Current dependence of the ladder isotope effect

Result

An Si–H or Si–D bond is broken by a current I that drives its bending mode up a ladder of N_H or N_D vibrational quanta. In the cold, weak-drive limit with equal breaking prefactors, the mean lifetimes obey

τ_D/τ_H = [w_D/(S_D I)]^N_D / [w_H/(S_H I)]^N_H ∝ I^(−(N_D − N_H)).

Here w_i is the relaxation rate of one quantum into silicon phonons and S_i I is the rate at which the current excites the ground level, for isotope i = H or D. For equal bond depth, N_D is √2 N_H up to integer rounding.

Premises

1. The bending mode is a harmonic oscillator of angular frequency ω_i. Levels are numbered n = 0, 1, …, N_i, and energy is counted from n = 0.

2. Both isotopes have the same bond depth E_b. N_i is the smallest integer with N_i ħω_i ≥ E_b. The ladder ends at this level, from which the bond breaks at a rate λ that is the same for H and D.

3. Carriers and phonons couple linearly to the displacement q, so they change n by one. The carriers drive a given pair of levels up and down at equal rates.

4. The silicon atom is at rest, the force constant k is the same for both isotopes, and m_D = 2m_H. The electronic factor in the carrier-induced rate is also the same.

5. Successive transitions are independent, and the bond starts in n = 0. Its lifetime τ_i is the mean time until it breaks.

Step 1. Rates on the ladder

For a harmonic oscillator,

|⟨n+1|q|n⟩|² = (n+1) ħ/(2mω).

By Fermi's golden rule, every rate between n and n+1 therefore carries the factor n+1. Leaving out the isotope index,

rate (n → n+1) = (n+1) u, with u = S I + w n̄,
rate (n+1 → n) = (n+1) d, with d = S I + w (n̄ + 1),

where n̄ = 1/[exp(ħω/k_BT) − 1] is the thermal phonon occupation at lattice temperature T.

The matrix element also fixes the ratio of the S_i. Since ω = √(k/m), we have mω = √(km), and hence S_D/S_H = √(m_H/m_D) = 1/√2.

Step 2. Mean lifetime

Let t_n be the mean time for a bond in level n to reach n+1 for the first time. For n = N, let t_N be the mean time until it breaks. Write U_n = (n+1)u for n < N, and U_N = λ.

The bond waits in level n for a mean time 1/(U_n + n d). With probability n d/(U_n + n d) it then steps down, and must climb back to n and start again:

t_n = 1/(U_n + n d) + [n d/(U_n + n d)] (t_(n−1) + t_n).

Multiplying by U_n + n d and collecting t_n gives

U_n t_n = 1 + n d t_(n−1).

Define r = u/d and G_n = 1 + r^(−1) + … + r^(−n). For n = 0 the recursion gives U_0 t_0 = 1 = G_0. If U_(n−1) t_(n−1) = n u t_(n−1) = G_(n−1), then n d t_(n−1) = G_(n−1)/r, and

U_n t_n = 1 + G_(n−1)/r = G_n.

By induction this holds for every level. Adding the times of all steps,

τ = G_N/λ + Σ_(n=0)^(N−1) G_n/[(n+1)u].

Step 3. Cold, weak-drive limit

Cold means that thermal excitation adds little to the drive even after N steps: N w n̄ ≪ S I. Then u → S I and d → w + S I. With x = S I/w,

r = x/(1 + x).

Weak drive means N x ≪ 1. Let x → 0 at fixed N, w and λ. The largest term of G_n is r^(−n), so the first part of τ tends to r^(−N)/λ. In the remaining sum the term n = N−1 has the highest power of 1/r. Using u = r d, it becomes

r^(−(N−1))/(N u) = r^(−N)/(N d).

With r → x and d → w,

τ → x^(−N) [1/λ + 1/(N w)].

If breaking from the top level is slow compared with relaxation, λ ≪ N w, the bracket becomes 1/λ and

1/τ_i = λ (S_i I/w_i)^N_i.

This is the rate law with equal prefactors. Without the condition λ ≪ N_i w_i, the brackets differ between the isotopes, but they contain no current. They change the size of the lifetime ratio and leave its current exponent unchanged.

Step 4. Lifetime ratio

Dividing the two lifetimes cancels λ:

τ_D/τ_H = [w_D/(S_D I)]^N_D / [w_H/(S_H I)]^N_H.

Collecting powers of I at fixed S_i and w_i,

d ln(τ_D/τ_H)/d ln I = −(N_D − N_H).

The ratio falls with current whenever N_D > N_H. With x_i = S_i I/w_i it can also be written as

τ_D/τ_H = (x_H/x_D)^N_D · x_H^(−(N_D − N_H)).

The first factor compares the drive per relaxation event and does not depend on current. The second comes from the extra steps of the D ladder and carries all the current dependence. Multiplying w_D by a factor g, with everything else fixed, multiplies the ratio by g^N_D. Faster relaxation of Si–D thus raises the isotope effect without changing its slope against current on a log-log plot.

Step 5. Number of steps

Premise 4 gives ω_D = ω_H/√2. Let y = E_b/(ħω_H). Rounding up gives

y ≤ N_H < y + 1,
√2 y ≤ N_D < √2 y + 1.

Subtracting √2 times the first line from the second,

−√2 < N_D − √2 N_H < 1.

So N_D/N_H tends to √2 for a deep bond, and N_D − N_H is (√2 − 1)N_H up to this rounding. The exponent in the lifetime ratio uses the integers themselves.

Numerical illustration: Si–D bending mode relaxing into silicon phonons

Consider a model bond at T = 40 K with an assumed Si–H bending wavenumber of 650 cm⁻¹ and an assumed depth E_b = 0.6 eV. The mass rule puts the Si–D mode at 460 cm⁻¹.

The compiled TO wavenumber of silicon is 517 cm⁻¹ at 300 K (Ioffe Institute). The model assumes that this value also holds at T and that the phonon spectrum extends continuously up to it and ends there. Energy conservation then lets a D quantum pass into one phonon, while an H quantum needs at least two. The faster D relaxation enters through the assumed rates w_H = 10¹¹ s⁻¹ and w_D = 2 × 10¹¹ s⁻¹.

The remaining assumed parameters are λ = 10⁹ s⁻¹ and S_H = p_H/e, with p_H = 0.02 excitations per carrier and e the elementary charge. Step 1 gives S_D = S_H/√2.

Number of steps:
E_b/(ħω_H) = 7.45, so N_H = 8.
E_b/(ħω_D) = 10.5, so N_D = 11.
For comparison, √2 N_H = 11.3.

Check of the limits:
Weak drive, at the larger current of 10 nA: N_H x_H = 0.10 and N_D x_D = 0.049.
Cold lattice, at the smaller current of 5 nA: N_D w_D n̄_D/(S_D I) = 3.3 × 10⁻⁴, and the corresponding H value is smaller.
Slow breaking: λ/(N_H w_H) = 0.0013, and the corresponding D value is smaller.

Lifetime ratio from the limiting law:
At I = 5 nA, τ_D/τ_H = 3.81 × 10¹¹.
At I = 10 nA, τ_D/τ_H = 4.76 × 10¹⁰.

Doubling the current lowers the ratio by a factor 2^(N_D − N_H) = 8. The doubled relaxation rate of Si–D contributes a factor (w_D/w_H)^N_D = 2048 to the ratio at both currents.

The full sum of Step 2, with thermal excitation and finite λ included, gives 3.70 × 10¹¹ at 5 nA and 4.49 × 10¹⁰ at 10 nA. Both agree with the limiting law to within a tenth. These lifetime ratios belong to the model bond, since they rest on its assumed parameters.

The plot below shows the lifetime ratio of this bond against current, from the limiting law and from the full sum, at T = 40 K with all other parameters held at the values above. At small currents the two curves run together with slope −3 on the log-log scale. The full sum bends below the straight line as the current nears and passes 100 nA, where N_H x_H = 1 and the drive is no longer weak.

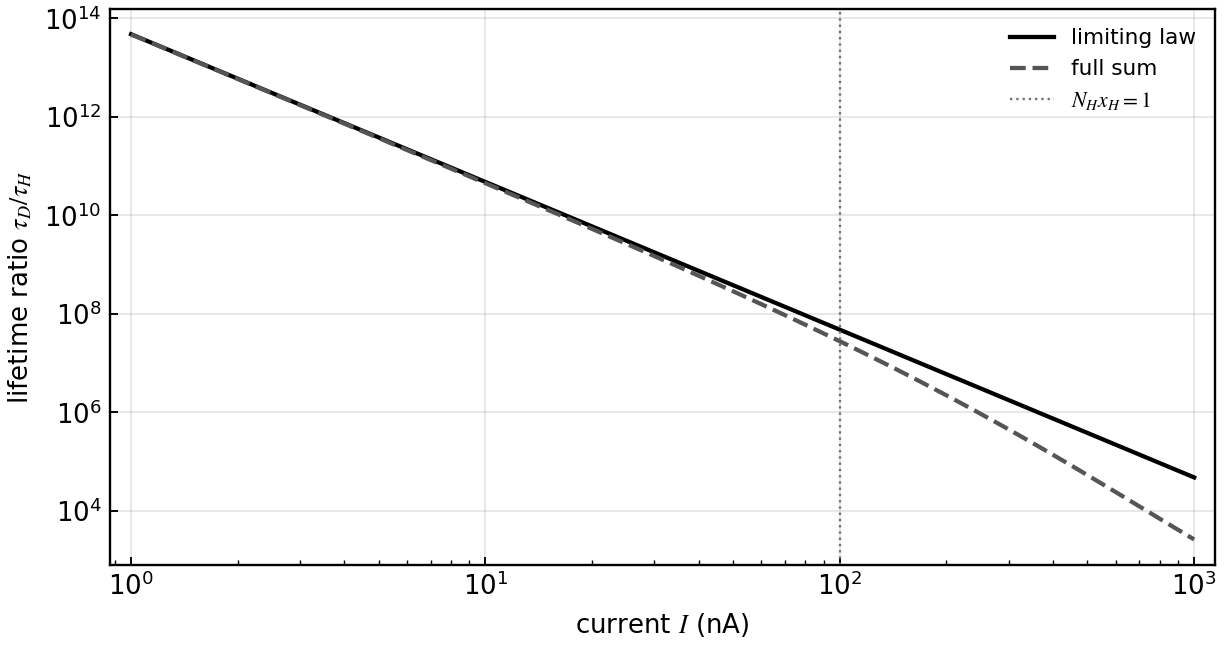

